# Metallic hydrogen as protons in jellium

Through second order in the electron–proton interaction, the ground-state energy per proton of metallic hydrogen is

$$E=\left(\frac{A}{r_s^2}-\frac{B}{r_s}-\frac{a_M}{r_s}\right)\mathrm{Ry}+e_c+E_{bs},\qquad E_{bs}=\frac1{2V}\sum_{\mathbf q\ne0}v(q)^2\chi(q)S_{pp}(\mathbf q).\tag{1}$$

The five terms are the kinetic, exchange, Madelung, correlation and band-structure energies. The comments below define each symbol and derive each term.

## Premises and conventions

1. There are $N$ protons, treated as static point charges at positions $\mathbf R_j$. Their kinetic energy is no part of $E$. For a liquid, $E$ is averaged over a given distribution of positions.
2. There are $N$ nonrelativistic, spin-unpolarized electrons of mass $m$, in their ground state. The box is periodic with volume $V$, and $N,V\to\infty$ at fixed $n=N/V$.
3. The electron gas without the protons has a nondegenerate ground state $|0\rangle$ that is homogeneous, isotropic and symmetric under inversion.
4. The electron–proton interaction is kept through second order in perturbation theory.

Write $e^2$ for the squared elementary charge divided by $4\pi\epsilon_0$. Then $a_0=\hbar^2/me^2$ and $\mathrm{Ry}=e^2/2a_0=\hbar^2/2ma_0^2$. The radius $a=r_sa_0$ is defined by $4\pi a^3n/3=1$, so that $e^2/a=(2/r_s)\,\mathrm{Ry}$. The zero of energy is that of all particles at rest and infinitely far apart; on this scale a hydrogen atom with a fixed proton has −1 Ry.

Fourier transforms are $F(\mathbf q)=\int F(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, and $F_0$ denotes the limit of $F(\mathbf q)$ as $q\to0$. The Coulomb interaction has $v(q)=4\pi e^2/q^2$. For an isotropic function $F$, the replacement $V^{-1}\sum_{\mathbf q}\to\int d^3q/(2\pi)^3$ gives

$$\frac1{2V}\sum_{\mathbf q\ne0}v(q)F(q)\to\frac{e^2}{\pi}\int_0^\infty F(q)\,dq.\tag{2}$$

## The Hamiltonian

**Where the uniform background comes from.** Give the Coulomb interaction a temporary factor $e^{-\mu r}$, so that $v_0=4\pi e^2/\mu^2$ is finite. There are $\binom N2$ pairs of electrons, as many proton pairs, and $N^2$ attractive electron–proton pairs. Their $\mathbf q=0$ terms add up to

$$\frac{v_0}{V}\left[N(N-1)-N^2\right]=-nv_0 .$$

This does not grow with $N$, so its share per proton vanishes as $N\to\infty$. The limit $\mu\to0$ is taken afterwards. With $\rho_{\mathbf q}=\sum_ie^{-i\mathbf q\cdot\mathbf r_i}$ for the electrons and $\rho^p_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf R_j}$ for the protons, what remains is $H=H_{eg}+U_{pp}+H_{ep}$, where

$$H_{eg}=\sum_i\frac{p_i^2}{2m}+\frac1{2V}\sum_{\mathbf q\ne0}v(q)\left(\rho_{\mathbf q}\rho_{-\mathbf q}-N\right),$$

$$U_{pp}=\frac N{2V}\sum_{\mathbf q\ne0}v(q)\left[S_{pp}(\mathbf q)-1\right],\qquad S_{pp}(\mathbf q)=\frac{|\rho^p_{\mathbf q}|^2}{N},$$

$$H_{ep}=\frac1V\sum_{\mathbf q\ne0}u_{\mathbf q}\rho_{-\mathbf q},\qquad u_{\mathbf q}=-v(q)\rho^p_{\mathbf q}.$$

The subtractions $-N$ and $-1$ remove the interaction of each particle with itself. Omitting $\mathbf q=0$ amounts to subtracting the mean charge density. Thus $H_{eg}$ describes jellium, electrons in a uniform positive background, and $U_{pp}$ is the energy of protons in a uniform negative background. The two backgrounds cancel each other, and the mean attraction between electrons and protons is already counted in them.

## The electron gas

**The kinetic coefficient.** Filling plane waves with two electrons each up to $k_F$ gives $k_F^3=3\pi^2n$, or $k_Fa=\gamma$ with $\gamma=(9\pi/4)^{1/3}$. The Fermi energy is $E_F=\hbar^2k_F^2/2m=\mathrm{Ry}\,(\gamma/r_s)^2$. The mean of $k^2$ over the Fermi sphere is $3k_F^2/5$, so the kinetic energy per electron is $A\,\mathrm{Ry}/r_s^2$, with $A=3\gamma^2/5$ = 2.210.

**The exchange coefficient.** For $\mathbf q\ne0$, the operator $\rho_{-\mathbf q}$ moves an electron from $\mathbf k$ to $\mathbf k+\mathbf q$, provided that the new state is empty. In the filled Fermi sea, therefore, $\langle\rho_{\mathbf q}\rho_{-\mathbf q}\rangle=N(1-\Omega)$, where $\Omega$ is the fraction of the Fermi sphere that overlaps a copy displaced by $\mathbf q$. Put $x=q/2k_F$. The overlap vanishes for $x>1$, and for $x<1$ it consists of two spherical caps:

$$\Omega=\frac32\int_x^1(1-t^2)\,dt=1-\frac32x+\frac12x^3 .$$

Since $\int_0^1\Omega\,dx=3/8$, Eq. (2) gives the interaction energy per electron as

$$-\frac{e^2}{\pi}\,2k_F\cdot\frac38=-\frac{3e^2k_F}{4\pi}=-\frac{B}{r_s}\,\mathrm{Ry},$$

with $B=3\gamma/2\pi$ = 0.916.

**What the correlation energy means.** Let $e_{eg}$ be the lowest eigenvalue of $H_{eg}$ divided by $N$. The function $e_c(r_s)$ is defined as the remainder in

$$e_{eg}=\left(\frac A{r_s^2}-\frac B{r_s}\right)\mathrm{Ry}+e_c(r_s).\tag{3}$$

The first term is the expectation value in a trial state, the Fermi sea, so the variational principle gives $e_c\le0$. The proton positions do not occur in $H_{eg}$. Hence $e_c$ cancels from the energy difference between two arrangements of the same density.

## The protons in a uniform background

**Why the Madelung energy goes as $1/r_s$.** Dilate the box and all proton positions together. The values of $S_{pp}$ at corresponding wave vectors are unchanged, while $v(q)/V$ scales as $1/a$. Therefore

$$\frac{U_{pp}}N=-\frac{a_M}{2}\frac{e^2}{a}=-\frac{a_M}{r_s}\,\mathrm{Ry},\tag{4}$$

which defines a number $a_M$ that depends on the shape of the arrangement and not on its scale.

**An identity that is used three times.** By its definition, $N(S_{pp}-1)=\sum_{i\ne j}e^{-i\mathbf q\cdot\mathbf R_{ij}}$, with $\mathbf R_{ij}=\mathbf R_i-\mathbf R_j$. For a pair function $F$ with finite $F_0$, add and subtract the $\mathbf q=0$ term, which is $\frac12(N-1)F_0/V$. For large $N$ this gives

$$\frac1{2V}\sum_{\mathbf q\ne0}F(q)\left[S_{pp}(\mathbf q)-1\right]=\frac1{2N}\sum_{i\ne j}F(R_{ij})-\frac n2F_0 .\tag{5}$$

**How the bcc constant is obtained.** On a Bravais lattice, $S_{pp}=N$ at the reciprocal lattice vectors $\mathbf K$ and vanishes at the other wave vectors of the box. The two parts of $U_{pp}$, from $S_{pp}$ and from $-1$, then diverge separately. Ewald's splitting avoids this:

$$\frac{e^2}{r}=e^2\frac{\operatorname{erfc}\lambda r}{r}+e^2\frac{\operatorname{erf}\lambda r}{r}.$$

The first part has $F_0=\pi e^2/\lambda^2$ and is summed by Eq. (5). The second has the transform $v(q)e^{-q^2/4\lambda^2}$ and is summed in reciprocal space, where the $-1$ yields minus one half of its value $2\lambda e^2/\sqrt\pi$ at $r=0$. With Eq. (4),

$$a_M=-a\left[\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}\lambda R}{R}+4\pi n\sum_{\mathbf K\ne0}\frac{e^{-K^2/4\lambda^2}}{K^2}-\frac{2\lambda}{\sqrt\pi}-\frac{\pi n}{\lambda^2}\right].\tag{6}$$

The result is independent of $\lambda>0$, because the two parts add up to the same interaction. For the body-centred cubic (bcc) lattice of cube edge $b$, the density is $n=2/b^3$. The vectors $\mathbf R$, in units of half the cube edge, are integer triples that are all even or all odd, and the vectors $\mathbf K$ are $2\pi/b$ times integer triples with an even sum. Equation (6) gives $a_M$ = 1.792.

**Why the ion-sphere value is a bound.** A proton at the centre of a uniform sphere of radius $a$ and opposite charge has the attraction $-3e^2/2a$, and the sphere has the self-energy $3e^2/5a$. The sum is $-9e^2/10a$, which corresponds to $a_M=9/5$.

To compare this with an arbitrary arrangement, let $w(r)$ be the repulsion between two uniformly charged spheres of radius $a$, each with one proton charge, whose centres are a distance $r$ apart. Its transform is $v(q)$ times the square of the form factor $3(\sin qa-qa\cos qa)/(qa)^3=1-(qa)^2/10+\dots$, so $w(q)\ge0$ and $(v-w)_0=4\pi e^2a^2/5$. At zero separation, $w(r=0)=6e^2/5a$, twice the self-energy. By the shell theorem, spreading a charge over a sphere raises its potential nowhere; applied to each charge in turn, this gives $w(r)\le e^2/r$.

Now split $v=w+(v-w)$ in $U_{pp}$. In the first part, drop the nonnegative terms $w(q)S_{pp}$. In the second, use Eq. (5) and drop the nonnegative pair sum. Then

$$\frac{U_{pp}}N\ge-\frac12w(r=0)-\frac n2(v-w)_0=-\frac{3e^2}{5a}-\frac{3e^2}{10a}=-\frac{9e^2}{10a}.$$

Hence $a_M\le9/5$ for every arrangement of the protons.

## The response of the electrons

**Why there is no first-order term.** A translation by $\mathbf d$ multiplies $\rho_{\mathbf q}$ by $e^{-i\mathbf q\cdot\mathbf d}$ and leaves expectation values in $|0\rangle$ unchanged. Thus $\langle0|\rho_{\mathbf q}|0\rangle=0$ for $\mathbf q\ne0$, and $\langle0|H_{ep}|0\rangle=0$.

**The response function.** Choose the excited states $|l\rangle$ of $H_{eg}$, with excitation energies $\Delta_l>0$, to be eigenstates of total momentum. The first-order change of the ground state is $-\sum_l|l\rangle\langle l|H_{ep}|0\rangle/\Delta_l$. In the induced density, momentum conservation selects a single Fourier component of the potential:

$$\delta\langle\rho_{\mathbf q}\rangle=-\frac{u_{\mathbf q}}V\sum_l\frac{|\langle l|\rho_{-\mathbf q}|0\rangle|^2+|\langle l|\rho_{\mathbf q}|0\rangle|^2}{\Delta_l}.$$

The two sums are equal by inversion symmetry, so

$$\delta\langle\rho_{\mathbf q}\rangle=\chi(q)u_{\mathbf q},\qquad\chi(q)=-\frac{2}{V}\sum_l\frac{|\langle l|\rho_{-\mathbf q}|0\rangle|^2}{\Delta_l}\le0 .\tag{7}$$

This $\chi$ is the static response of the interacting gas to the external potential. It already contains the screening by the other electrons, so the potential that multiplies it is the bare one.

**The second-order energy and its factor of one half.** Different $\mathbf q$ lead to states of different momentum, so the second-order energy has no cross terms:

$$E^{(2)}=-\sum_l\frac{|\langle l|H_{ep}|0\rangle|^2}{\Delta_l}=\frac1{2V}\sum_{\mathbf q\ne0}\chi(q)|u_{\mathbf q}|^2 .$$

Insert $|u_{\mathbf q}|^2=Nv(q)^2S_{pp}(\mathbf q)$ and divide by $N$:

$$E_{bs}=\frac{E^{(2)}}N=\frac1{2V}\sum_{\mathbf q\ne0}v(q)^2\chi(q)S_{pp}(\mathbf q)\le0 .\tag{8}$$

The interaction of the induced density with the protons is $V^{-1}\sum\chi|u_{\mathbf q}|^2=2E^{(2)}$. Half of this gain is therefore spent on deforming the electron gas, which accounts for the factor of one half.

Adding Eqs. (3), (4) and (8) gives Eq. (1), under premises 1–4. The energy is linear in $S_{pp}$, so for a liquid the averaged structure factor is to be inserted. For a Bravais lattice, Eq. (8) becomes $E_{bs}=(n/2)\sum_{\mathbf K\ne0}v(K)^2\chi(K)$.

## Two consequences

**The minimum without $e_c$ and $E_{bs}$.** The remaining terms are

$$E_1=\left(\frac A{r_s^2}-\frac{B+a_M}{r_s}\right)\mathrm{Ry}.$$

This is the expectation value of $H/N$ in the Fermi sea, so it is an upper bound on the ground-state energy per proton. Setting $dE_1/dr_s=0$ gives

$$r_s=\frac{2A}{B+a_M},\qquad E_{1,\min}=-\frac{(B+a_M)^2}{4A}\,\mathrm{Ry}.$$

For the bcc lattice the minimum is −0.830 Ry at $r_s$ = 1.63. Since $a_M\le9/5$, no arrangement at any density has $E_1$ below −0.835 Ry, which lies above the −1 Ry of separated atoms. Within Eq. (1), any binding relative to atoms requires the contribution of $e_c+E_{bs}$.

**The pair potential belongs to the same order.** Define the dielectric function by equating the total electrostatic potential energy, $u_{\mathbf q}+v\,\delta\langle\rho_{\mathbf q}\rangle$, to $u_{\mathbf q}/\varepsilon(q)$. Equation (7) then gives $1/\varepsilon=1+v\chi$. In Eq. (8), write $S_{pp}=(S_{pp}-1)+1$ and combine the first part with $U_{pp}$:

$$\frac{U_{pp}}N+E_{bs}=\frac1{2V}\sum_{\mathbf q\ne0}\phi(q)\left[S_{pp}-1\right]+\frac1{2V}\sum_{\mathbf q\ne0}v^2\chi,$$

$$\phi(q)=v(q)+v(q)^2\chi(q)=\frac{v(q)}{\varepsilon(q)}.$$

Provided that $\phi_0$ is finite, Eqs. (5) and (2) turn Eq. (1) into

$$E=E_0+\frac1{2N}\sum_{i\ne j}\phi(R_{ij}),\qquad E_0=e_{eg}+\frac{e^2}\pi\int_0^\infty\left(\frac1\varepsilon-1\right)dq-\frac n2\phi_0 .\tag{9}$$

The integral term is half the interaction of a proton with its own screening cloud. The last term removes the $\mathbf q=0$ component that the pair sum contains and the Hamiltonian lacks. At fixed density $E_0$ is a constant, and the protons interact through the screened pair potential $\phi$. A change of volume alters both $E_0$ and $\phi$, since $\varepsilon$ depends on $n$.

## Making the terms computable

**A model for $\chi$.** As a further premise, take the random-phase approximation: the electrons respond as free particles to the total potential. Then $\delta\langle\rho_{\mathbf q}\rangle=\chi_f\,(u_{\mathbf q}+v\,\delta\langle\rho_{\mathbf q}\rangle)$, where $\chi_f$ is the response of the free gas, and so

$$\chi=\frac{\chi_f}{1-v\chi_f},\qquad\varepsilon=1-v\chi_f .$$

For free electrons, the states in Eq. (7) have one electron moved from $\mathbf k$ to $\mathbf k+\mathbf q$, at the cost $\hbar^2(|\mathbf k+\mathbf q|^2-k^2)/2m$. The condition that the final state be empty can be dropped if the integral is read as a principal value, because the added terms cancel in pairs under $\mathbf k\to-\mathbf k-\mathbf q$. Summing over spin and integrating over angles leaves

$$\chi_f=-\frac{m}{\pi^2\hbar^2q}\int_0^{k_F}k\ln\left|\frac{q+2k}{q-2k}\right|dk=-\nu f(x),$$

$$f(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad\nu=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{2E_F}.$$

Here $f$ is the Lindhard function, with $f(0)=1$ and $f\to1/3x^2$ at large $x$. It follows that

$$\varepsilon=1+\frac{\kappa f(x)}{x^2},\qquad\kappa=\frac1{\pi k_Fa_0}=\frac{r_s}{\pi\gamma}.$$

Thus $\phi_0=1/\nu$ is finite, as Eq. (9) requires, and $n\phi_0/2=E_F/3$. For an isotropic liquid, put $v\chi=1/\varepsilon-1$ into Eq. (8) and use Eq. (2). The prefactor is $2k_Fe^2\kappa/\pi$, whose value in rydbergs is $4/\pi^2$, so

$$E_{bs}=-\frac4{\pi^2}\int_0^\infty\frac{f(x)\,S_{pp}(2k_Fx)}{x^2+\kappa f(x)}\,dx\ \mathrm{Ry}.\tag{10}$$

Replacing $\chi$ by $\chi_f$ would remove $\kappa f$ from the denominator. The integral would then diverge at $x=0$ for any liquid whose structure factor has a positive limit there.

**A model for $S_{pp}$.** Let the protons be distributed like hard spheres of diameter $\sigma$ in the Percus–Yevick approximation. The packing fraction is $\eta=\pi n\sigma^3/6$, so $\sigma=2a\eta^{1/3}$. With $z=r/\sigma$, Wertheim's solution for the pair distribution function $g$ is

$$\hat g(s)=\int_0^\infty z\,g\,e^{-sz}dz=\frac{sL(s)}{12\eta\,W(s)},\qquad W=L+Pe^s,$$

$$L=12\eta\left[(1+\eta/2)s+1+2\eta\right],$$

$$P=(1-\eta)^2s^3+6\eta(1-\eta)s^2+18\eta^2s-12\eta(1+2\eta).$$

The structure factor is $S_{pp}=1+n\int(g-1)e^{-i\mathbf q\cdot\mathbf r}d^3r$. The Laplace transform of $z(g-1)$ is $\hat g-1/s^2$, and $1/s^2$ is real on the imaginary axis. With $y=q\sigma=4\gamma\eta^{1/3}x$, therefore,

$$S_{pp}=1-\frac{24\eta}{y}\operatorname{Im}\hat g(iy)=\frac{|P(iy)|^2-|L(iy)|^2}{|W(iy)|^2}=\frac{(1-\eta)^4y^6}{|W(iy)|^2}.\tag{11}$$

**The Madelung constant of this liquid.** Expanding the exponential in $W$ gives

$$W=(1+2\eta)s^3+\left(1+\frac\eta2\right)s^4+\frac{10-2\eta+\eta^2}{20}s^5+\dots$$

The first term shows that $S_{pp}\to(1-\eta)^4/(1+2\eta)^2$ as $q\to0$, a positive limit. The first two terms together equal $s^3L/12\eta$, so

$$\int_0^\infty z(g-1)\,dz=\lim_{s\to0}\left(\hat g-\frac1{s^2}\right)=-\frac{10-2\eta+\eta^2}{20(1+2\eta)}.$$

By Parseval's theorem, $U_{pp}/N=(n/2)\int(e^2/r)(g-1)\,d^3r$, which is $6\eta^{2/3}e^2/a$ times this integral. Comparison with Eq. (4) gives

$$a_M=\frac{3\eta^{2/3}\,(10-2\eta+\eta^2)}{5(1+2\eta)}.\tag{12}$$

The Madelung and band-structure energies are thus evaluated with one and the same distribution of protons.

## Numerical illustration: the liquid at $r_s$ = 1.3

Take an assumed packing fraction $\eta$ = 0.45 and an assumed correlation energy $e_c$ = −0.11 Ry. The results belong to the model defined by premises 1–4, the random-phase response, the Percus–Yevick structure and these two parameters.

The density is $n$ = 7.33 × 10²³ cm⁻³, the Fermi energy is 29.7 eV, and $\kappa$ = 0.216. Equation (12) gives $a_M$ = 1.725, smaller than the bcc value. With Eq. (11), the structure factor starts from 0.0253 at $q=0$, and the integral in Eq. (10) equals 0.320.

| Term | Energy per proton (Ry) |
|---|---|
| Kinetic, $A/r_s^2$ | 1.308 |
| Exchange, $-B/r_s$ | -0.705 |
| Madelung, $-a_M/r_s$ | -1.327 |
| Correlation, $e_c$ (assumed) | -0.110 |
| Band structure, $E_{bs}$ | -0.130 |
| Total, $E$ | -0.964 |

The same total can be divided according to Eq. (9). The electron gas contributes $e_{eg}$ = 0.493 Ry, the screening cloud contributes -0.993 Ry, which is Eq. (10) with $S_{pp}=1$, and $-E_F/3$ is -0.726 Ry. These add up to $E_0$ = -1.227 Ry, and the screened pair interactions supply the remaining 0.263 Ry.

Equation (10) weights the structure factor $S_{pp}$ with the kernel $f/(x^2+\kappa f)$; the figure shows both factors and their product at $r_s$ = 1.3 and $\eta$ = 0.45. The area under the kernel alone, multiplied by $-4/\pi^2$, gives the -0.993 Ry of the screening cloud. The structure factor is small at long wavelengths, where the kernel is largest, and peaks only where the kernel has fallen off, so the area under the product gives just $E_{bs}$ = -0.130 Ry.

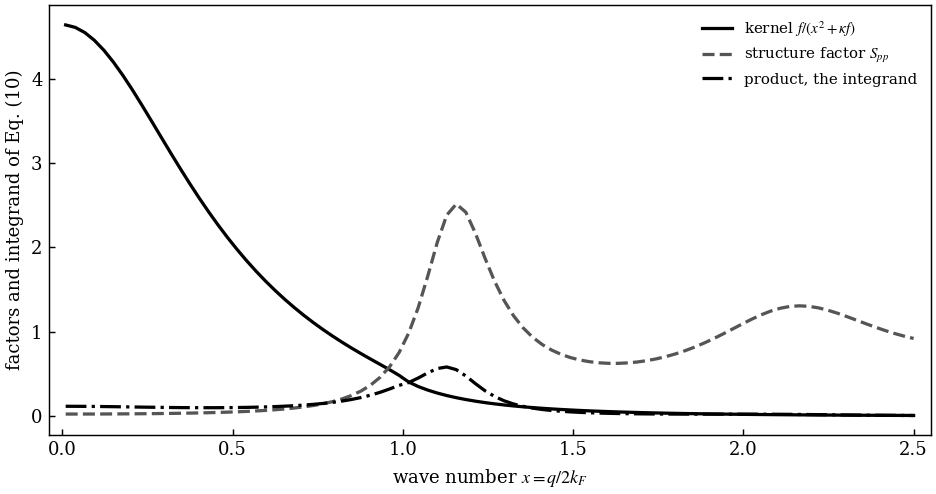

The first three rows of the table give the variational bound $E_1$ = -0.724 Ry for this distribution of protons. Correlation and the response of the electrons lower the model's energy to $E$ = -0.964 Ry, or −13.1 eV per proton.